Reach-through and flat band in a silicon p⁺ n p⁺ clamp

Problem

A silicon punch-through clamp at 300 K has a uniformly doped n layer between two p⁺ regions. The layer has width W = 0.3 µm and ionised donor density N = 10¹⁷ cm⁻³. The relative permittivity is 11.7 (compiled value, Ioffe Institute), and each junction has an assumed built-in voltage Vbi = 0.95 V.

Find
(a) the flat-band voltage VFB and the reach-through voltage VRT;
(b) the height and position of the hole barrier at V = 3 V;
(c) the voltage at which the barrier has fallen to 0.4 V.

Conventions and premises

The n layer occupies 0 < x < W. The left p⁺ region is at potential φ = 0 and the right one at φ = −V, with V > 0, so the left junction injects holes. The p⁺ regions are equipotentials, depletion edges are abrupt, and the charge of mobile carriers in depleted silicon is neglected. Below reach-through the whole applied voltage is assigned to the right junction. Impact ionisation and tunnelling are excluded. The permittivity is ε, and q is the elementary charge.

Solution

Step 1: reach-through. In a depletion layer of width w, the field rises linearly from zero at the neutral edge to qNw/ε at the junction. Its integral is the voltage drop qNw²/(2ε). Define

VFB = qNW²/(2ε).

The left layer supports Vbi and the right layer Vbi + V, so their widths are

w₁ = W √(Vbi/VFB),  w₂ = W √((Vbi + V)/VFB).

They meet when w₁ + w₂ = W, that is, when √(Vbi + V) = √VFB − √Vbi. Squaring gives

VRT = VFB − 2√(VFB Vbi),

which is positive if VFB > 4Vbi.

Step 2: the barrier. For VRT < V < VFB the whole n layer is depleted, and φ″ = −qN/ε = −2VFB/W². With φ(0) = 0 and φ(W) = −V,

φ(x) = VFB (x/W)(1 − x/W) − V x/W.

Setting φ′ = 0 locates the maximum at

xₘ = (W/2)(1 − V/VFB).

Substitution gives the barrier, in volts, seen by holes from the left contact:

φB = φ(xₘ) = (VFB − V)²/(4VFB).

The hole energy barrier is qφB. At V = VRT the formula returns φB = Vbi, so it joins the result of step 1. At V = VFB both xₘ and φB vanish, and so does the field at the injecting junction, φ′(0) = (VFB − V)/W: this is the flat-band condition.

Step 3: numbers.

(a) The permittivity is ε = 1.036 × 10⁻¹⁰ C V⁻¹ m⁻¹. Hence

VFB = (1.602 × 10⁻¹⁹ C)(1.00 × 10²³ m⁻³)(3.00 × 10⁻⁷ m)² / [2(1.036 × 10⁻¹⁰ C V⁻¹ m⁻¹)] = 6.96 V,

VRT = 6.96 V − 2√(6.96 V × 0.95 V) = 1.82 V.

(b) The voltage 3 V lies between VRT and VFB, so step 2 applies:

φB = (6.96 V − 3 V)² / (4 × 6.96 V) = 0.563 V,

xₘ = (0.3 µm / 2)(1 − 3 V / 6.96 V) = 0.0853 µm from the injecting junction.

(c) Solving the barrier formula for V < VFB gives V = VFB − 2√(VFB φB). For φB = 0.4 V,

V = 6.96 V − 2√(6.96 V × 0.4 V) = 3.62 V.

This voltage also lies between VRT and VFB. Because Vbi is assumed, the value of VRT belongs to this model clamp.

Below reach-through the hole barrier stays at Vbi, whereas between VRT and VFB it falls to zero, steeply at first and then ever more gently. The plot shows φB against the applied voltage V for W = 0.3 µm, N = 10¹⁷ cm⁻³ and Vbi = 0.95 V.

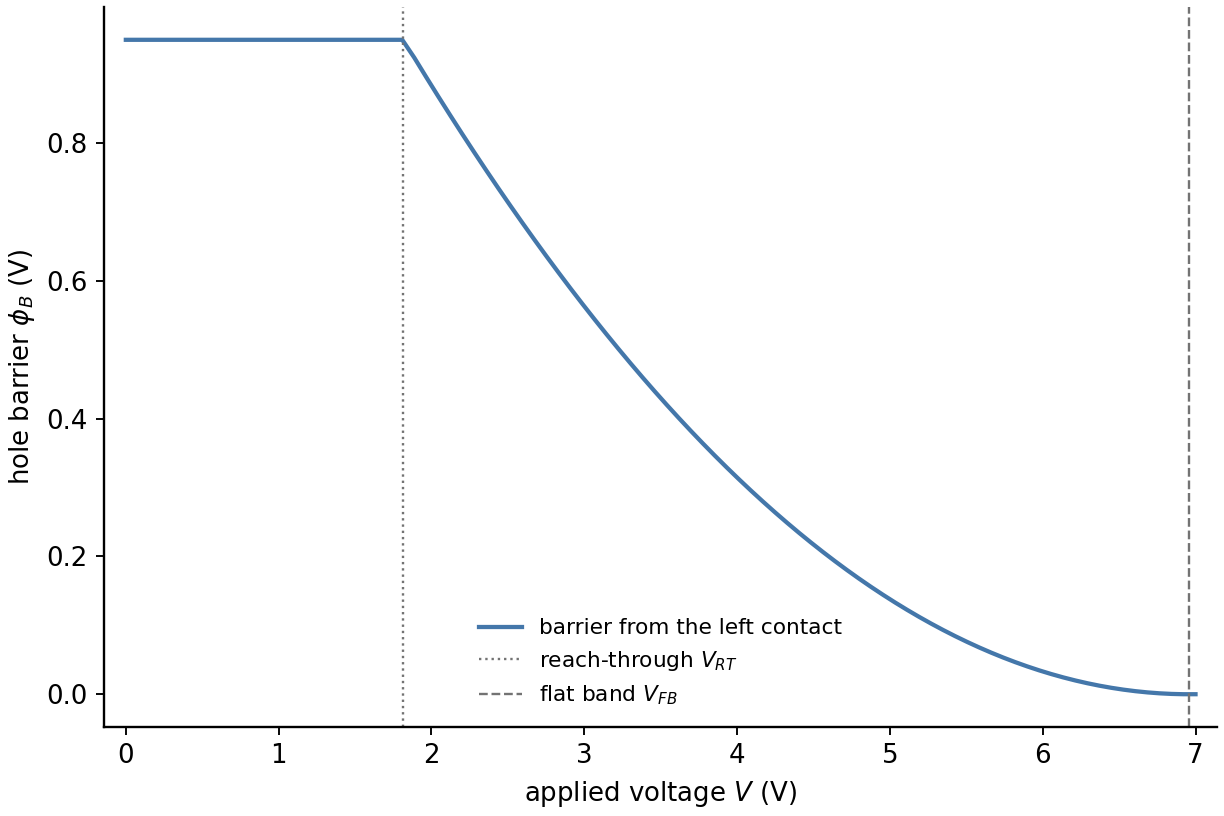

